# Exchange with localised orbitals: from unitary invariance to local Poisson solves

A periodic cell is sampled on a simple cubic grid of $G=L^3$ points $r$. It holds $2N$ electrons in $N$ doubly occupied orbitals $\psi_i$, the orthonormal columns of a $G\times N$ matrix $\Psi$. The Coulomb kernel $K(r-r')$ equals $e^2/(4\pi\varepsilon_0 s)$ for distinct points at nearest-image distance $s$. For coinciding points it takes a finite value $K_0$, with $0\le K\le K_0$. Two-electron integrals are written

$$(ij|kl)=\sum_{r,r'}\psi_i^*(r)\psi_j(r)\,K(r-r')\,\psi_k^*(r')\psi_l(r').$$

Convolving a density with $K$ gives its potential, and we call this operation a Poisson solve. It is done by fast Fourier transform (FFT), and its work on a box of $M$ points is counted as $M\ln M$.

## Problem 1. Invariance of the exchange energy

Express the exchange energy through the density matrix, and show that unitary mixing of the occupied orbitals leaves it unchanged. Do the individual pair terms change?

**Solution.** The exchange energy of a Slater determinant is $-\tfrac12\sum(ij|ji)$, summed over ordered pairs of spin orbitals with equal spin. The two spins contribute equally, so

$$E_x=-\sum_{i,j=1}^N(ij|ji).$$

Define the density matrix per spin, $\gamma=\Psi\Psi^\dagger$, with entries $\gamma(r,r')=\sum_i\psi_i(r)\psi_i^*(r')$. The sum over $j$ produces $\gamma(r,r')$, and the sum over $i$ its complex conjugate:

$$E_x=-\sum_{r,r'}K(r-r')\,|\gamma(r,r')|^2. \tag{1}$$

Let $W=\Psi U$, with $U$ a unitary $N\times N$ matrix, and call its columns $w_i$. Then $WW^\dagger=\Psi UU^\dagger\Psi^\dagger=\gamma$, so $E_x$ is unchanged.

For the pair terms, take two points coupled by the kernel value $K_1$, with $w_1=(\cos\varphi,\sin\varphi)$ and $w_2=(-\sin\varphi,\cos\varphi)$. Insertion gives

$$(12|21)=\tfrac12(K_0-K_1)\sin^2 2\varphi,\qquad (11|11)=(22|22)=K_0-(12|21).$$

The total is $-2K_0$ at every angle. At $\varphi=0$ each orbital sits on its own point and the cross term vanishes. Mixing therefore moves energy between pairs, and a suitable choice removes pairs from the sum.

## Problem 2. The exchange operator

Find the action of the exchange operator on the mixed orbitals, and count the Poisson solves it needs.

**Solution.** Varying equation (1) gives $\delta E_x=2\,\mathrm{Tr}(V_x\,\delta\gamma)$, where the factor 2 is the occupation and

$$V_x(r,r')=-K(r-r')\,\gamma(r,r').$$

This operator is fixed by $\gamma$, so it is invariant too. Insert $\gamma=WW^\dagger$ and apply it to $w_i$:

$$(V_xw_i)(r)=-\sum_j v_{ij}(r)\,w_j(r),\qquad v_{ij}(r)=\sum_{r'}K(r-r')\,w_j^*(r')\,w_i(r'). \tag{2}$$

Each $v_{ij}$ is the potential of the pair density $w_j^*w_i$. The energy follows as $E_x=\sum_i w_i^\dagger V_xw_i$, and linearity returns the action on the original orbitals, $V_x\Psi=(V_xW)U^\dagger$.

Since $K$ is real, $v_{ji}=v_{ij}^*$, and one solve serves both orders of a pair. The count is $N(N+1)/2$ solves on the whole cell, or $N^2/2$ to leading order. With $G$ proportional to $N$, their work grows as $N^3\ln N$.

## Problem 3. Selected columns of the density matrix

Build orthonormal orbitals from $N$ columns of $\gamma$, and prove that they are a unitary mixture of the $\psi_i$. This is the method of selected columns of the density matrix (SCDM).

**Solution.** Select the grid points by QR factorisation of $\Psi^\dagger$ with column pivoting. Each step takes the column with the largest residual, defined as its squared norm after the columns already taken have been projected out. The Gram matrix of these columns is $\gamma$, so the residual of point $r$ is

$$d_r=\min_x x^\dagger\gamma x, \tag{3}$$

where $x_r=1$, the entries of $x$ on the points already selected are free, and the rest are zero.

The matrix $\Psi^\dagger$ has rank $N$, so $N$ steps give a set $C$ of points with independent columns. The corresponding rows of $\Psi$ form an invertible matrix $B$. The selected columns of the density matrix are $\gamma_{:,C}=\Psi B^\dagger$, and their overlap matrix is $\gamma_{CC}=BB^\dagger$. Symmetric orthonormalisation gives

$$W=\gamma_{:,C}\,\gamma_{CC}^{-1/2}=\Psi U,\qquad U=B^\dagger(BB^\dagger)^{-1/2}. \tag{4}$$

Now $U^\dagger U=(BB^\dagger)^{-1/2}BB^\dagger(BB^\dagger)^{-1/2}=1$, so equations (1) and (2) hold for these orbitals.

Each of the $N$ pivoting steps updates up to $G$ columns of length $N$. The selection thus takes of order $N^2G$ operations, as does the product $\Psi U$.

## Problem 4. Local Poisson solves

Measure distance in grid steps by $\|r\|=|r_1|+|r_2|+|r_3|$. Give each orbital a centre $R_i$, and set it to zero outside the region $\Omega_i$ defined by $\|r-R_i\|\le p$, without renormalising. Suppose that each region shares points with $n_{\rm nb}$ others, and that $L\ge 4p+1$. How many solves remain, and on how large a box?

**Solution.** If $\Omega_i$ and $\Omega_j$ are disjoint, the pair density is zero, and so is $v_{ij}$. There remain $N$ self-pairs and $Nn_{\rm nb}/2$ distinct pairs:

$$N_{\rm solve}=N\left(1+\frac{n_{\rm nb}}{2}\right). \tag{5}$$

For large $n_{\rm nb}$ the leading term is $Nn_{\rm nb}/2$.

The source of $v_{ij}$ lies in the intersection of the two regions. In equation (2), $v_{ij}$ multiplies $w_j$ and its conjugate multiplies $w_i$, so the potential is needed on their union.

A source point and a target point thus lie in a common region, and each component of their separation is between $-2p$ and $2p$. These values are distinct modulo

$$b=4p+1.$$

The union also spans at most $b$ points along each axis. Tabulate $K$ at the separations just found. A cyclic convolution on a box of $b^3$ points then reproduces $v_{ij}$ on the union, with no wrap-around error.

The ratio of global to local Poisson work is

$$Q=\frac{\tfrac12N(N+1)\,L^3\ln L^3}{N_{\rm solve}\,b^3\ln b^3}=\frac{N+1}{n_{\rm nb}+2}\,\frac{L^3\ln L}{b^3\ln b}. \tag{6}$$

At fixed $p$ and $n_{\rm nb}$, the local work is proportional to $N$.

## Problem 5. The truncation error

Suppose that $|w_i(r)|\le A\,e^{-\kappa\|r-R_i\|}$, with $A$ and $\kappa>0$ independent of $N$. Show that a prescribed error in the exchange energy per orbital can be met with a radius $p$ independent of $N$.

**Solution.** The infinite grid has $4q^2+2$ points at distance $q\ge1$. The sum of $|w_i|$ over all points is therefore at most $\Lambda$, and its part outside $\Omega_i$ is at most $\delta_p$, where

$$\Lambda=A\coth^3\frac{\kappa}{2},\qquad \delta_p=A\sum_{q>p}(4q^2+2)\,e^{-\kappa q}.$$

Mark quantities built from truncated orbitals with a tilde. The rearrangement leading to equation (1) did not use orthonormality, so that equation also gives $\tilde E_x$ in terms of $\tilde\gamma$.

A product $w_i(r)w_i^*(r')$ is lost when either point is outside $\Omega_i$. Hence

$$\sum_{r,r'}|\gamma-\tilde\gamma|\le 2N\Lambda\delta_p.$$

The diagonal entries of the projector $\gamma$ are at most 1, and truncation cannot raise them. The Cauchy–Schwarz inequality then gives $|\gamma|\le1$ and $|\tilde\gamma|\le1$ for every entry, so $|\gamma|^2$ and $|\tilde\gamma|^2$ differ by at most $2|\gamma-\tilde\gamma|$. With $K\le K_0$,

$$\frac{|E_x-\tilde E_x|}{N}\le 4K_0\Lambda\,\delta_p. \tag{7}$$

The right side does not contain $N$, and it tends to zero as $p^2e^{-\kappa p}$.

## Problem 6. SCDM orbitals of a rock-salt insulator

Let the grid points be the sites of a rock-salt lattice with $L$ even: anions where $r_1+r_2+r_3$ is even, cations where it is odd. Assume one orthonormal basis orbital per site, site energies $-\Delta$ on anions and $+\Delta$ on cations, and a nearest-neighbour matrix element $-t$, with $\Delta,t>0$. The lower band is full, so $N=L^3/2$. Find the SCDM orbitals, their decay and $n_{\rm nb}$.

**Solution.** Measure the wave vector $\mathbf k$ in inverse grid steps. In the basis of anion and cation Bloch sums,

$$H(\mathbf k)=\begin{pmatrix}-\Delta&-\xi\\-\xi&\Delta\end{pmatrix},\qquad \xi=2t(\cos k_1+\cos k_2+\cos k_3).$$

The bands are $\pm\sqrt{\Delta^2+\xi^2}$, and the gap is $E_g=2\Delta$. Put $\theta=\arctan(\xi/\Delta)$, so that $|\theta|<\pi/2$. The occupied eigenvector is $u=(\cos\frac\theta2,\sin\frac\theta2)^T$, and $\gamma(\mathbf k)=uu^T$.

*Selection.* The anion block of $\gamma$ has eigenvalues $\cos^2(\theta/2)>\tfrac12$. As long as the selected points are anions, equation (3) gives every remaining anion a residual above $\tfrac12$, because $x^\dagger x\ge1$. A cation's residual is at most its diagonal entry of $\gamma$, which is the average of $\sin^2(\theta/2)$ and lies below $\tfrac12$. Pivoting therefore selects the $N$ anions.

*Orbitals.* The anion column of $\gamma(\mathbf k)$ is $u\cos(\theta/2)$. Equation (4) divides it by $\cos(\theta/2)$ and leaves $u$. On the infinite lattice, the orbital centred at the origin is

$$w(r)=\int_{[-\pi,\pi]^3}\frac{d^3k}{(2\pi)^3}\left(\cos\frac\theta2+\sin\frac\theta2\right)e^{i\mathbf k\cdot r}. \tag{8}$$

Shifting $\mathbf k$ by $(\pi,\pi,\pi)$ reverses $\theta$. The cosine term thus supplies the anion amplitudes, and the sine term the cation amplitudes.

*Decay.* The integrand is periodic, and it is analytic for $|\mathrm{Im}\,\xi|<\Delta$. Displace each $k_\alpha$ by $i\kappa\,\mathrm{sgn}(r_\alpha)$. The plane wave acquires the factor $e^{-\kappa\|r\|}$, while $|\mathrm{Im}\,\xi|\le6t\sinh\kappa$. By Cauchy's theorem, $|w(r)|\le Ae^{-\kappa\|r\|}$ for every positive

$$\kappa<\kappa_0=\operatorname{arsinh}\frac{\Delta}{6t}.$$

Here $A$ is the largest modulus of the bracket in equation (8) on the displaced contours. In a periodic cell the orbital is the sum of the periodic images of $w$. By the triangle inequality, the bounds $\Lambda$ and $\delta_p$ carry over, and with them equation (7).

*Partners.* Two regions share a site when their centres are at most $2p$ steps apart. Other anions lie at even distances $2q$, with $16q^2+2$ of them at each, so

$$n_{\rm nb}=\sum_{q=1}^{p}(16q^2+2)=\frac{2p}{3}\,(8p^2+12p+7). \tag{9}$$

## Problem 7. Application to a model of MgO

Give the model of Problem 6 the gap of rock-salt MgO, 7.83 eV (compiled value, Miglio 2020), and an assumed hopping energy $t$ = 1 eV. The results belong to this model, with its one occupied orbital per formula unit.

For a cell with $L$ = 24, find the smallest radius $p\ge1$ at which the discarded norm

$$\eta_p=1-\sum_{\|r\|\le p}|w(r)|^2$$

of the infinite-lattice orbital is below 0.0005. Compare the local and global Poisson work, counting all pairs without using translational symmetry.

**Solution.** The gap gives $\Delta$ = 3.915 eV and $\kappa_0$ = 0.613 per step. Evaluating equation (8) by the midpoint rule with 12 points per axis gives these amplitudes.

| Site | Species | Equivalent sites | Amplitude $w$ |
|---|---|---|---|
| (0,0,0) | O | 1 | 0.968 |
| (1,0,0) | Mg | 6 | 0.101 |
| (1,1,0) | O | 12 | −0.0082 |
| (2,0,0) | O | 6 | −0.0038 |
| (1,1,1) | Mg | 8 | −0.0084 |
| (2,1,0) | Mg | 24 | −0.0036 |
| (3,0,0) | Mg | 6 | −0.0011 |

The cell holds $N$ = 6912 occupied orbitals. The global evaluation needs 2.39 × 10⁷ solves, each on 13824 points. The unrounded amplitudes give $\eta_p$, and equations (9), (5) and (6) give the other columns.

| $p$ | $\eta_p$ | $n_{\rm nb}$ | Local solves | Box edge $b$ | Work ratio $Q$ |
|---|---|---|---|---|---|
| 1 | 0.0019 | 18 | 69120 | 5 | 7.55 × 10⁴ |
| 2 | 9.6 × 10⁻⁴ | 84 | 2.97 × 10⁵ | 9 | 2200 |
| 3 | 7.1 × 10⁻⁵ | 230 | 8.02 × 10⁵ | 13 | 232 |

The smallest radius that meets the tolerance is $p=3$. Each SCDM orbital then has 230 partners. The number of solves falls by a factor of 29.8 and the work per solve by a factor of 7.80, which together reduce the Poisson work by a factor of 232. The selection and rotation of Problem 3 add their own cost, of order $N^2G$.

Doubling the cell edge leaves $n_{\rm nb}$, the local box and the error bound (7) unchanged. It multiplies the global Poisson work by 624, and the local Poisson work by 8.

The global curve climbs away from the three local ones when the Poisson work is plotted against the cell edge $L$, with $N=L^3/2$: it grows as $L^9\ln L$, while the work at each fixed radius $p$ grows as $L^3$. On the logarithmic axes a larger radius raises the local line without changing its slope. The vertical distance from the global curve to a local one represents the ratio $Q$, which for $p=3$ is 232 at the marked edge $L$ = 24 and increases with the cell.

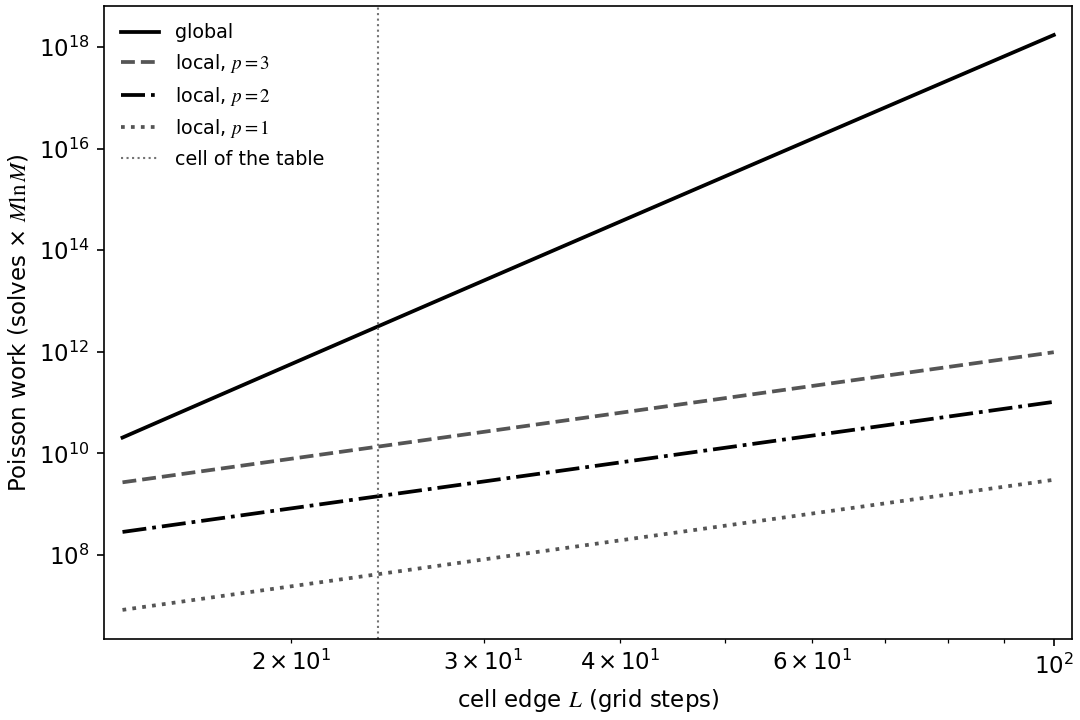

